\section*{Scalar wave equation and interaction constant for fast electrons in crystals}

\subsection*{Conventions}

An electron of rest mass $m$ and charge $-e$, with $e>0$, is accelerated from rest through a voltage $U$ and enters a crystal that fills the slab $0<z<L$. The crystal is represented by a static, real, bounded electrostatic potential $V(\mathbf r)$ that vanishes in the vacuum, so the potential energy is $-eV$. Units are SI and the time factor is $\exp(-iEt/\hbar)$. The total energy $E$, the Lorentz factor $\gamma$ and the vacuum speed $v$ are related by
\begin{equation}
E=\gamma mc^2=mc^2+eU,\qquad \gamma=(1-v^2/c^2)^{-1/2}.
\end{equation}
Wave vectors include the factor $2\pi$: the vacuum wave number is $k=2\pi/\lambda$, and lattice planes of spacing $d$ have $g=2\pi/d$. Inside the crystal
\begin{equation}
V(\mathbf r)=\sum_{\mathbf g}V_g\exp(i\mathbf g\cdot\mathbf r),\qquad V_{-g}=V_g^*,\qquad w_g\equiv\frac{2\gamma me}{\hbar^2}V_g ,
\end{equation}
where $V_0$ is the mean potential. The starting point is the Dirac equation
\begin{equation}\label{dirac}
(H_0-eV)\Psi=E\Psi,\qquad H_0=-i\hbar c\,\boldsymbol\alpha\cdot\nabla+\beta mc^2 ,
\end{equation}
in the standard representation: $\beta=\mathrm{diag}(1,1,-1,-1)$, and $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\tau$ in its two off-diagonal blocks.

\subsection*{Statement}

The following results hold under the premises that are labelled in the derivations and collected after them.

\textbf{Wave equation.} The scattering is described by one scalar amplitude $\psi$, independent of the spin, which obeys
\begin{equation}\label{scalar}
\left(\nabla^2+k^2+\frac{2\gamma me}{\hbar^2}V\right)\psi=0,
\end{equation}
with the wavelength
\begin{equation}\label{lambda}
\lambda=\frac{h}{\sqrt{2meU\left(1+eU/2mc^2\right)}} .
\end{equation}

\textbf{Interaction constant.} A wave $\exp(ikz)$ leaves a thin crystal multiplied by $\exp(i\Phi)$, where
\begin{equation}\label{sigma}
\Phi(x,y)=\sigma\int_0^L V\,dz,\qquad \sigma=\frac{2\pi\gamma me\lambda}{h^2}=\frac{e}{\hbar v}.
\end{equation}

\textbf{Extinction distance.} Let $\mathbf g$ lie along $x$ and let the incident wave vector be $(-g/2,\,0,\,k\cos\theta_B)$, with $\sin\theta_B=g/2k$. This is the Bragg condition in the symmetric Laue geometry. With two beams, the fraction of the intensity in the diffracted beam at depth $z$ is
\begin{equation}\label{xi}
I_g=\sin^2\frac{\pi z}{\xi_g},\qquad \xi_g=\frac{\pi\cos\theta_B}{\sigma|V_g|}=\frac{h^2\cos\theta_B}{2\gamma me\lambda|V_g|}.
\end{equation}
For $g\ll k$ the factor $\cos\theta_B$ tends to 1.

\textbf{Critical voltage.} Let $V_g>V_{2g}>0$, and keep the three beams $0$, $\mathbf g$, $2\mathbf g$ with the Bragg condition met for $2\mathbf g$. Two Bloch waves become degenerate at
\begin{equation}\label{crit}
\gamma_c=\frac{\hbar^2g^2}{2me}\,\frac{V_{2g}}{V_g^2-V_{2g}^2},\qquad U_c=\frac{mc^2}{e}(\gamma_c-1),
\end{equation}
provided that $\gamma_c>1$.

\subsection*{First derivation: squaring the Dirac equation}

\textbf{Wave equation.} Put $W=E+eV$, so that Eq.~\eqref{dirac} reads $(W-H_0)\Psi=0$. Apply $W+H_0$ from the left and use
\begin{equation}
(W+H_0)(W-H_0)=W^2-H_0^2+[H_0,W].
\end{equation}
The matrices $\alpha_x,\alpha_y,\alpha_z,\beta$ anticommute and have unit square, so $H_0^2=-\hbar^2c^2\nabla^2+m^2c^4$. The product rule gives $[H_0,W]=-i\hbar ce\,\boldsymbol\alpha\cdot\nabla V$. Expanding $W^2$ and dividing by $\hbar^2c^2$,
\begin{equation}\label{squared}
\left[\nabla^2+\frac{E^2-m^2c^4}{\hbar^2c^2}+\frac{2EeV}{\hbar^2c^2}+\frac{e^2V^2}{\hbar^2c^2}-\frac{ie}{\hbar c}\,\boldsymbol\alpha\cdot\nabla V\right]\Psi=0 .
\end{equation}
In the vacuum the last three terms vanish, so the constant term is $k^2$:
\begin{equation}\label{shell}
\hbar^2c^2k^2=E^2-m^2c^4=2mc^2eU\left(1+\frac{eU}{2mc^2}\right).
\end{equation}
This is Eq.~\eqref{lambda}. The same quantity equals $(\gamma^2-1)m^2c^4=(\gamma mvc)^2$, whence $\hbar k=\gamma mv$.

Since $E/c^2=\gamma m$, the term linear in $V$ is $2\gamma meV/\hbar^2$. Drop the term in $V^2$ (premise A1) and the term in $\nabla V$ (premise A2). The remaining operator is a multiple of the unit matrix and does not mix spinor components. The solution is therefore the constant spinor of the incident wave times a scalar $\psi$ that obeys Eq.~\eqref{scalar}.

\textbf{Phase.} Define $\sigma=\gamma me/\hbar^2k$, so that the potential term of Eq.~\eqref{scalar} is $2k\sigma V$. Inserting $k=2\pi/\lambda$ gives the first form of $\sigma$ in Eq.~\eqref{sigma}, and inserting $\hbar k=\gamma mv$ gives the second. With $\psi=\exp(ikz)\,\phi$ the wave equation becomes
\begin{equation}\label{envelope}
\nabla^2\phi+2ik\,\frac{\partial\phi}{\partial z}+2k\sigma V\phi=0 .
\end{equation}
Drop $\nabla^2\phi$ (premise P). Then $\partial\phi/\partial z=i\sigma V\phi$, and with $\phi=1$ at $z=0$ the solution at $z=L$ is $\exp(i\Phi)$ with $\Phi$ as in Eq.~\eqref{sigma}.

\textbf{Extinction distance.} Keep two plane waves (premise T),
\begin{equation}
\psi=\exp(ik_zz)\left[C_0\exp(-igx/2)+C_g\exp(igx/2)\right].
\end{equation}
Both have $k^2-g^2/4=k^2\cos^2\theta_B$. With $\mu=k_z^2-k^2\cos^2\theta_B-w_0$, the coefficients of the two exponentials in Eq.~\eqref{scalar} give
\begin{equation}\label{twobeam}
\mu C_0=w_{-g}C_g,\qquad \mu C_g=w_gC_0 .
\end{equation}
Hence $\mu=\pm|w_g|$ and $C_g/C_0=\pm w_g/|w_g|$. Call the two positive values of $k_z$ that belong to these roots $k_+$ and $k_-$. At $z=0$ the incident beam has amplitude 1 and the diffracted beam amplitude 0, so each Bloch wave enters with $C_0=1/2$. The diffracted intensity is
\begin{equation}
I_g=\tfrac14\left|\exp(ik_+z)-\exp(ik_-z)\right|^2=\sin^2\frac{(k_+-k_-)z}{2}.
\end{equation}
Because $k_+^2-k_-^2=2|w_g|$, to first order in the potential
\begin{equation}
k_+-k_-=\frac{2|w_g|}{k_++k_-}=\frac{|w_g|}{k\cos\theta_B}=\frac{2\sigma|V_g|}{\cos\theta_B}.
\end{equation}
Setting $\xi_g=2\pi/(k_+-k_-)$ gives Eq.~\eqref{xi}.

\subsection*{Second derivation: summing the Born series of the Dirac propagator}

\textbf{The propagator and its pole.} This route works with the first-order equation and makes no use of Eq.~\eqref{squared}. For a plane wave of wave vector $\mathbf q$, the matrix $H_0$ has the eigenvalues $\pm E_q$, with $E_q=(\hbar^2c^2q^2+m^2c^4)^{1/2}$, and the projectors $\Lambda_\pm=(1\pm H_0/E_q)/2$. The outgoing-wave propagator and the Lippmann--Schwinger equation are
\begin{equation}
G(\mathbf q)=\frac{\Lambda_+}{E-E_q+i0}+\frac{\Lambda_-}{E+E_q},\qquad \Psi=\Psi_{\rm in}-G\,eV\,\Psi .
\end{equation}
The waves that reach large distances come from the pole $E_q=E$. Its position $q=k$ satisfies $\hbar^2c^2k^2=(mc^2+eU)^2-m^2c^4$, which gives Eq.~\eqref{lambda}. The group velocity there is $v=\hbar^{-1}dE_q/dq=\hbar c^2k/E=\hbar k/\gamma m$.

The identity $(E-E_q)^{-1}+(E+E_q)^{-1}=2E/[\hbar^2c^2(k^2-q^2)]$ splits the propagator into a pole term and a remainder:
\begin{equation}\label{split}
G=\Lambda_+G_s+\frac{\Lambda_--\Lambda_+}{E+E_q},\qquad G_s(q)=\frac{2\gamma m}{\hbar^2}\,\frac{1}{k^2-q^2+i0}.
\end{equation}
Drop the remainder, which has no pole (premise B1). Every Fourier component of $\Psi$ then lies in the positive-energy subspace.

\textbf{Spinor overlap.} That subspace is spanned by the two columns of the matrix
\begin{equation}
u(\mathbf q)=\sqrt{\frac{E_q+mc^2}{2E_q}}\begin{pmatrix}1\\ \hbar c\,\boldsymbol\tau\cdot\mathbf q/(E_q+mc^2)\end{pmatrix},
\end{equation}
for which $u^\dagger u=1$ and $uu^\dagger=\Lambda_+$. Write the Fourier transform of $\Psi$ as $u(\mathbf q)f(\mathbf q)$, with a two-component $f$, and that of $V$ as $\tilde V$. Multiplying the Lippmann--Schwinger equation by $u^\dagger(\mathbf q)$ gives
\begin{equation}\label{LS}
f(\mathbf q)=f_{\rm in}(\mathbf q)-eG_s(q)\int\frac{d^3q'}{(2\pi)^3}\,\tilde V(\mathbf q-\mathbf q')\,S(\mathbf q,\mathbf q')\,f(\mathbf q'),
\end{equation}
where $S(\mathbf q,\mathbf q')=u^\dagger(\mathbf q)u(\mathbf q')$. All the spin dependence is contained in $S$.

Take $q=q'=k$, let $\vartheta$ be the angle between the two vectors, and let $\mathbf n$ be the unit vector along $\mathbf q\times\mathbf q'$. Then $(\boldsymbol\tau\cdot\mathbf q)(\boldsymbol\tau\cdot\mathbf q')=k^2\exp(i\vartheta\,\boldsymbol\tau\cdot\mathbf n)$ and $\hbar^2c^2k^2/(E+mc^2)^2=(\gamma-1)/(\gamma+1)$, so that
\begin{equation}\label{overlap}
S=\frac{(\gamma+1)+(\gamma-1)\exp(i\vartheta\,\boldsymbol\tau\cdot\mathbf n)}{2\gamma}.
\end{equation}
For spin quantised along $\mathbf n$ this matrix is diagonal, and both entries have the squared modulus
\begin{equation}\label{mott}
|S|^2=\frac{\gamma^2+1+(\gamma^2-1)\cos\vartheta}{2\gamma^2}=1-\frac{v^2}{c^2}\sin^2\frac{\vartheta}{2}.
\end{equation}

\textbf{Wave equation.} Replace $S$ by its forward value, the unit matrix (premise B2). Then $f$ is the constant incident two-spinor times a scalar function, the transform of $\psi$. Multiply Eq.~\eqref{LS} by $k^2-q^2$, which annihilates the incident wave. In real space $k^2-q^2$ is $k^2+\nabla^2$ and the convolution is the product $V\psi$. The result is $(\nabla^2+k^2)\psi=-(2\gamma me/\hbar^2)V\psi$, which is Eq.~\eqref{scalar}.

\textbf{Phase.} For incidence along $z$, write
\begin{equation}\label{linear}
k^2-q^2=2k(k-q_z)-(k-q_z)^2-q_\perp^2
\end{equation}
and keep the first term (premise P). The propagator becomes $G_s=1/[\hbar v(k-q_z+i0)]$, with a single pole just above the real $q_z$ axis. The contour of the Fourier integral closes in the upper half plane for $z>0$ and in the lower half plane for $z<0$. With the unit step function $\Theta$,
\begin{equation}\label{forward}
G_s(\mathbf r)=-\frac{i}{\hbar v}\,\Theta(z)\exp(ikz)\,\delta^2(\mathbf r_\perp).
\end{equation}
The integral equation for $\phi=\exp(-ikz)\psi$ at fixed $\mathbf r_\perp$ is therefore
\begin{equation}
\phi(z)=1+\frac{ie}{\hbar v}\int_0^zV(z')\phi(z')\,dz' .
\end{equation}
Its $n$th iterate is an integral of $V(z_1)\cdots V(z_n)$ over $0<z_1<\dots<z_n<z$. The integrand is symmetric, so the ordered region contributes $1/n!$ of the integral over the whole cube. Thus
\begin{equation}
\phi(L)=\sum_{n=0}^\infty\frac{1}{n!}\left(\frac{ie}{\hbar v}\int_0^LV\,dz\right)^n=\exp\left(\frac{ie}{\hbar v}\int_0^LV\,dz\right).
\end{equation}
The interaction constant is $e/\hbar v$, and $v=h/\gamma m\lambda$ turns it into $2\pi\gamma me\lambda/h^2$. This proves Eq.~\eqref{sigma}.

\textbf{Extinction distance.} Keep the two beams $q_x=\mp g/2$ and linearise $k^2-q^2$ about $q_z=k\cos\theta_B$ (premise T). Each beam then propagates along $z$ as in Eq.~\eqref{forward}, with $v\cos\theta_B$ in place of $v$ and $k\cos\theta_B$ in place of $k$. The overlap can be retained here: quantise the spin normal to the plane of the beams and take $S$ from Eq.~\eqref{overlap} with $\vartheta=2\theta_B$.

Scattering by $V_0$ multiplies both beams by the same phase factor, which is divided out. A transition $0\to\mathbf g$ contributes $ieV_gS/(\hbar v\cos\theta_B)$ per unit length, and the reverse transition contributes $ieV_g^*S^*/(\hbar v\cos\theta_B)$. An electron ends in the diffracted beam after an odd number $2n+1$ of transitions, and the ordered depth integrals give $z^{2n+1}/(2n+1)!$. Up to a constant phase, the diffracted amplitude is
\begin{equation}\label{kappa}
\sum_{n=0}^\infty\frac{(i\kappa z)^{2n+1}}{(2n+1)!}=i\sin\kappa z,\qquad \kappa=\frac{e|V_g|\,|S|}{\hbar v\cos\theta_B}.
\end{equation}
With $|S|=1$, the length $\pi/\kappa$ is the $\xi_g$ of Eq.~\eqref{xi}.

\subsection*{What each route assumes}

Both routes start from the one-electron Dirac equation with a static real potential and no vector potential. The scattering they describe is therefore elastic and free of absorption.

\textbf{The first route} places conditions on the potential.
\begin{itemize}
\item[A1.] $e|V|\ll2E$. The quotient $e|V|/2E$ is the ratio of the quadratic to the linear term in Eq.~\eqref{squared}.
\item[A2.] $\eta\ll1$ for each Fourier component that takes part in the scattering, where
\begin{equation}\label{eta}
\eta=\frac{\hbar cg}{2E}=\frac{v}{c}\sin\theta_B .
\end{equation}
For $\mathbf g$ along $x$, the linear and gradient terms of Eq.~\eqref{squared} combine to $w_g(1+\eta\alpha_x)$, so $\eta$ is their ratio.
\end{itemize}
Equation~\eqref{squared} is a consequence of the Dirac equation, and it also admits the solutions of a first-order equation with the opposite sign of $m$. The first route therefore takes the spinor from the incident Dirac wave.

\textbf{The second route} places conditions on the states that carry amplitude.
\begin{itemize}
\item[B1.] $|E-E_q|\ll2E$. The remainder in Eq.~\eqref{split} has the norm $1/(E+E_q)$, and its ratio to $|G_s|$ is $|E-E_q|/2E$.
\item[B2.] The deflection in each scattering event is small enough that $S$ may be replaced by 1. On the energy shell, Eq.~\eqref{overlap} gives $S-1$ the norm $(1-1/\gamma)\sin(\vartheta/2)$, which must be small compared with 1.
\end{itemize}
The outgoing-wave condition is built into $G$. The two Born series that were summed converge for every finite thickness, so neither $\Phi$ nor $\kappa z$ has to be small.

\textbf{Both routes} add a geometric premise to pass from the wave equation to $\sigma$ or $\xi_g$, and both omit waves reflected at the surfaces.
\begin{itemize}
\item[P.] The envelope $\phi$ varies slowly along $z$ on the scale $1/k$, and its transverse wave numbers satisfy $q_\perp^2L\ll2k$. The term $\nabla^2\phi$ dropped from Eq.~\eqref{envelope} is the real-space form of the two terms dropped from Eq.~\eqref{linear}.
\item[T.] All beams other than $0$ and $\mathbf g$ are omitted, and $|w_0|,|w_g|\ll k^2\cos^2\theta_B$.
\end{itemize}

The two sets of conditions can be compared in two cases. In a uniform potential the propagating state has $E_q=E+eV$, and B1 becomes A1. In the two-beam problem, restoring the gradient term replaces $w_{\pm g}$ in Eq.~\eqref{twobeam} by $w_{\pm g}(1\pm\eta\alpha_x)$. Since $\alpha_x^2=1$, elimination of $C_g$ gives $\mu^2=|w_g|^2(1-\eta^2)$. On the second route, Eq.~\eqref{mott} with $\vartheta=2\theta_B$ gives $|S|^2=1-\eta^2$ in Eq.~\eqref{kappa}. The gradient term of the first route and the spinor overlap of the second thus lead to the same corrected extinction distance,
\begin{equation}\label{corrected}
\xi_g'=\frac{\xi_g}{\sqrt{1-\eta^2}} .
\end{equation}

\subsection*{The critical voltage}

Take real coefficients $V_g>V_{2g}>0$ and $g\ll k$, with $|w_0|,w_g\ll k^2$. Keep the beams $0$, $\mathbf g$, $2\mathbf g$, with transverse wave numbers $-g$, $0$, $g$, so that $2\mathbf g$ is at its Bragg condition. Put $k_\parallel^2=k^2-g^2$ and now let $\mu=k_z^2-k_\parallel^2-w_0$. Equation~\eqref{scalar} makes $\mu$ an eigenvalue of
\begin{equation}
\mathsf M=\begin{pmatrix}0&w_g&w_{2g}\\ w_g&g^2&w_g\\ w_{2g}&w_g&0\end{pmatrix}.
\end{equation}
The wavelength does not occur in $\mathsf M$. The voltage enters through the factor $\gamma$ in $w_g$ and $w_{2g}$, so the dependence of these eigenvalues on $U$ is a relativistic effect.

The antisymmetric vector $(1,0,-1)$ has $\mu=-w_{2g}$. The two symmetric eigenvectors have
\begin{equation}
(\mu-w_{2g})(\mu-g^2)=2w_g^2 .
\end{equation}
The lower root of this equation equals $-w_{2g}$ when
\begin{equation}\label{degenerate}
w_g^2=w_{2g}\,(w_{2g}+g^2).
\end{equation}
Inserting the definition of $w_g$ and dividing by $\gamma$ leaves a linear equation for $\gamma$, whose solution is Eq.~\eqref{crit}.

To first order in $w_0+\mu$ one has $k_z=k_\parallel+(w_0+\mu)/2k_\parallel$, so the beam amplitudes evolve with $\exp(i\mathsf Mz/2k_\parallel)$, apart from a common phase. Two Bloch waves beat with the period $4\pi k_\parallel/|\mu-\mu'|$, which diverges for the degenerate pair at $U_c$. Under Eq.~\eqref{degenerate}, the matrix $\mathsf M+w_{2g}$ has rank one and trace $D=g^2+3w_{2g}$, so it is $D$ times a projector. Therefore
\begin{equation}
\exp\left[i(\mathsf M+w_{2g})\frac{z}{2k_\parallel}\right]=1+\frac{\mathsf M+w_{2g}}{D}\left[\exp\left(\frac{iDz}{2k_\parallel}\right)-1\right].
\end{equation}
The corner element gives the intensity of the second-order reflection at the critical voltage:
\begin{equation}\label{residual}
I_{2g}=\left(\frac{2w_{2g}}{D}\right)^2\sin^2\frac{Dz}{4k_\parallel}.
\end{equation}

\subsection*{A model of copper}

Take a face-centred cubic crystal of atoms with $Z=29$ and mass $M_a$ = 63.546 amu, with an assumed lattice parameter $a$ = 0.36 nm. Each atom is given the potential $Ze\exp(-r/b)/4\pi\varepsilon_0r$, with an assumed screening length $b$ = 0.02 nm. The crystal potentials, extinction distances and critical voltages below rest on these assumed parameters and are those of the model, with the extinction distances in the two-beam and the critical voltages in the three-beam approximation.

The Fourier transform of the atomic potential at wave number $Q$ is $Ze/[\varepsilon_0(Q^2+b^{-2})]$. With the origin on an atom, the four atoms of the cubic cell scatter in phase for the reflections $\mathbf g$ and $2\mathbf g$, where $\mathbf g=(2\pi/a)(1,1,1)$ in the cubic axes. The static potential is taken as the average over Gaussian thermal displacements of mean square $\rho^2$ along each axis, with $\rho^2$ from the harmonic Debye model:
\begin{equation}
V_Q=\frac{4Ze}{\varepsilon_0a^3}\,\frac{\exp(-Q^2\rho^2/2)}{Q^2+b^{-2}},\qquad
\rho^2=\frac{3\hbar^2}{2M_ak_BT_D}\int_0^1s\coth\left(\frac{s}{2}\,\frac{T_D}{T}\right)ds .
\end{equation}
The Debye temperature of copper is $T_D$ = 343 K (compiled value, Wikipedia). For this row of reflections, $g=2\pi\sqrt3/a$. At $T$ = 300 K these formulas give $\rho$ = 7.78 pm, $V_0$ = 18.0 V, $V_g$ = 12.8 V and $V_{2g}$ = 6.54 V. Equations~\eqref{lambda}, \eqref{sigma}, \eqref{xi} and \eqref{eta} then give the following values, in which $\xi_g$ and $\eta$ refer to the two-beam case at the Bragg condition for $\mathbf g$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$U$ (kV) & $\gamma$ & $\lambda$ (pm) & $\sigma$ (kV$^{-1}$\,nm$^{-1}$) & $\xi_g$ (nm) & $\eta$ (\%)\\
\hline
100 & 1.196 & 3.70 & 9.24 & 26.5 & 0.488\\
300 & 1.587 & 1.97 & 6.53 & 37.6 & 0.368\\
1000 & 2.957 & 0.872 & 5.39 & 45.5 & 0.197\\
\hline
\end{tabular}
\end{center}

Since $\sigma=e/\hbar v$, the interaction constant falls with rising voltage towards $e/\hbar c$ = 5.07 kV$^{-1}$\,nm$^{-1}$. At 300 kV the correction in Eq.~\eqref{corrected} lengthens $\xi_g$ by 6.8 parts per million.

For the second-order reflection, Eq.~\eqref{crit} gives $\gamma_c$ = 1.88 and $U_c$ = 447 kV. At this voltage Eq.~\eqref{residual} limits $I_{2g}$ to 0.12 of the incident intensity at every depth. The potential built from the components $0$, $\pm\mathbf g$ and $\pm2\mathbf g$ has the maximum $V_0+2(V_g+V_{2g})$ = 56.7 V. At $U_c$ the ratio in A1 is then at most 30 parts per million, and the ratio in A2 is 0.62\,\% for the component $2\mathbf g$.

Heating the model to 600 K at fixed $a$, $b$ and $T_D$ reduces the coefficients to $V_g$ = 12.5 V and $V_{2g}$ = 5.89 V, and lowers the critical voltage to 354 kV.

The splitting $(\mu_s-\mu_a)/g^2$ between the lower symmetric eigenvalue $\mu_s$ of $\mathsf M$ and the antisymmetric eigenvalue $\mu_a=-w_{2g}$ is plotted against $U$ for the model at 300 K and 600 K, with the same $a$, $b$ and $T_D$. It depends on the voltage only through $\gamma$ and falls through zero at $U_c$, where the two Bloch waves exchange their order. Heating shifts the curve downwards and so moves the crossing from 447 kV to 354 kV.

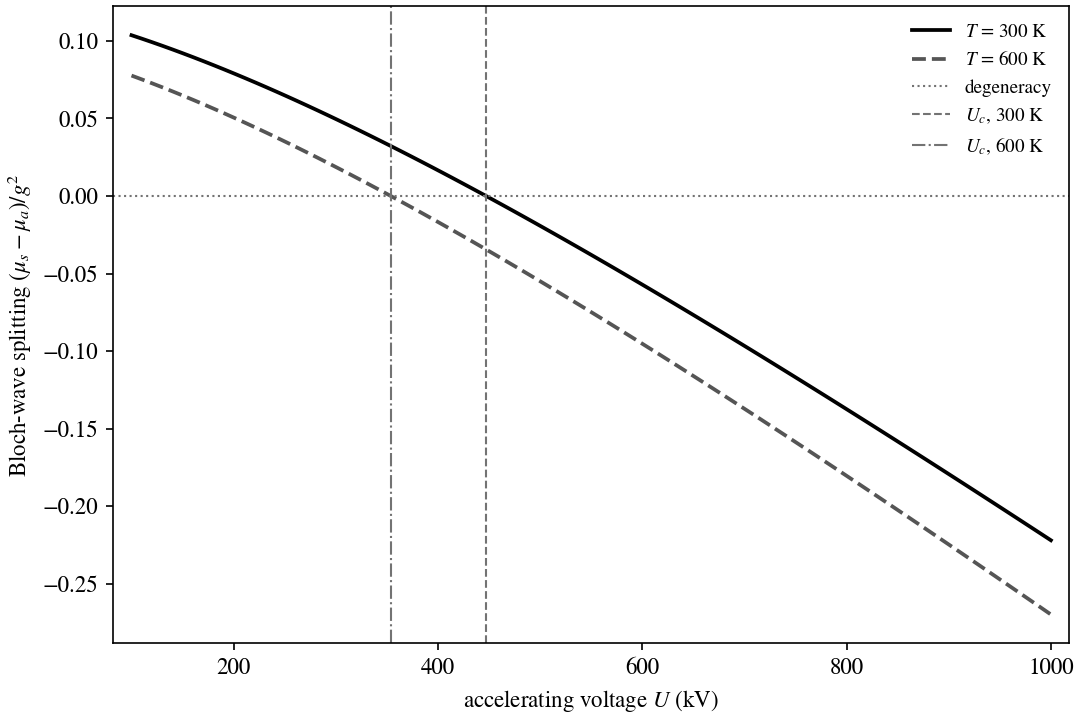

